# Range of a simple formula for spin leakage

A quintet with four open shells and $M_S=0$ is a sum of six determinants with weights of equal size. A Davidson eigenvalue search multiplies each determinant in its residual by $1/(D-\theta)$, where $D$ is the determinant's diagonal energy and $\theta$ the current energy estimate. Unequal $D$ values spoil the equal weights, and a fraction $w$ of the result becomes singlet. If the spread of $D$ is small compared with the mean gap $\delta=\bar D-\theta$, the factor is nearly linear in $D$, and $w\approx\sigma_D^2/\delta^2$, with $\sigma_D^2$ the variance of $D$. We tested this for one configuration of BeH$_2$, in a small-basis model at a chosen bent geometry with unequal bonds, not the equilibrium one.

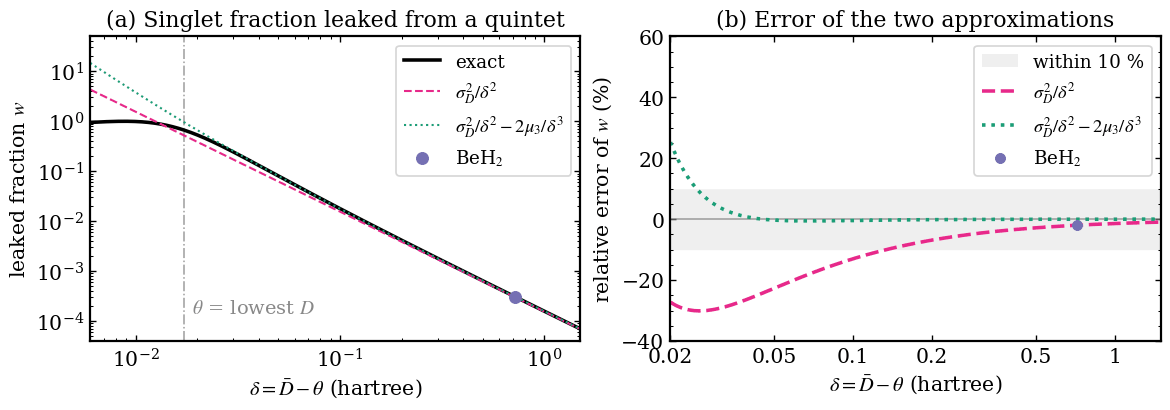

**Figure 1.** Singlet leakage from a quintet in one preconditioning step. The six $D$ values are fixed and $\theta$ is varied; the blue point marks $\theta$ at the start of the BeH$_2$ search. (a) Leaked fraction $w$: exact (black), one-term formula (magenta) and two-term formula (green), where $\mu_3$ is the third central moment of $D$. At the vertical line, $\theta$ equals the lowest $D$. (b) Relative errors of the two formulas; grey marks errors within 10 %.

The one-term formula is accurate to 10 % from $\delta\approx0.13$ hartree up to the end of the plotted range at 1.5 hartree. The lower limit is about ten times $\sigma_D=0.0125$ hartree. It is best read from the magenta curve in panel (b), because the logarithmic scale of panel (a) makes a 10 % error almost invisible.

Within this range the error is always negative and shrinks slowly, roughly as $1/\delta$. From about −7 % at 0.2 hartree, this scaling predicts $-7\,\%\times0.2/0.72\approx-2\,\%$ at the BeH$_2$ gap of 0.72 hartree, in agreement with the blue point. The cause is the lopsided set of $D$ values: one lies well below the other two (each occurs twice), so $\mu_3$ is negative. The low one is closest to $\theta$, where $1/(D-\theta)$ is steepest, and it leaks more than a linear estimate allows. Including $\mu_3$ moves the lower limit to a gap about five times smaller, where the green curve leaves the grey band. Both limits belong to this set of $D$ values; a configuration with a different asymmetry will have others.

At the far left of panel (b) the magenta error starts to shrink again. Panel (a) shows that this is no return to validity: the magenta line is on its way to crossing the black curve, and beyond the crossing it soon exceeds $w=1$, which no fraction can do.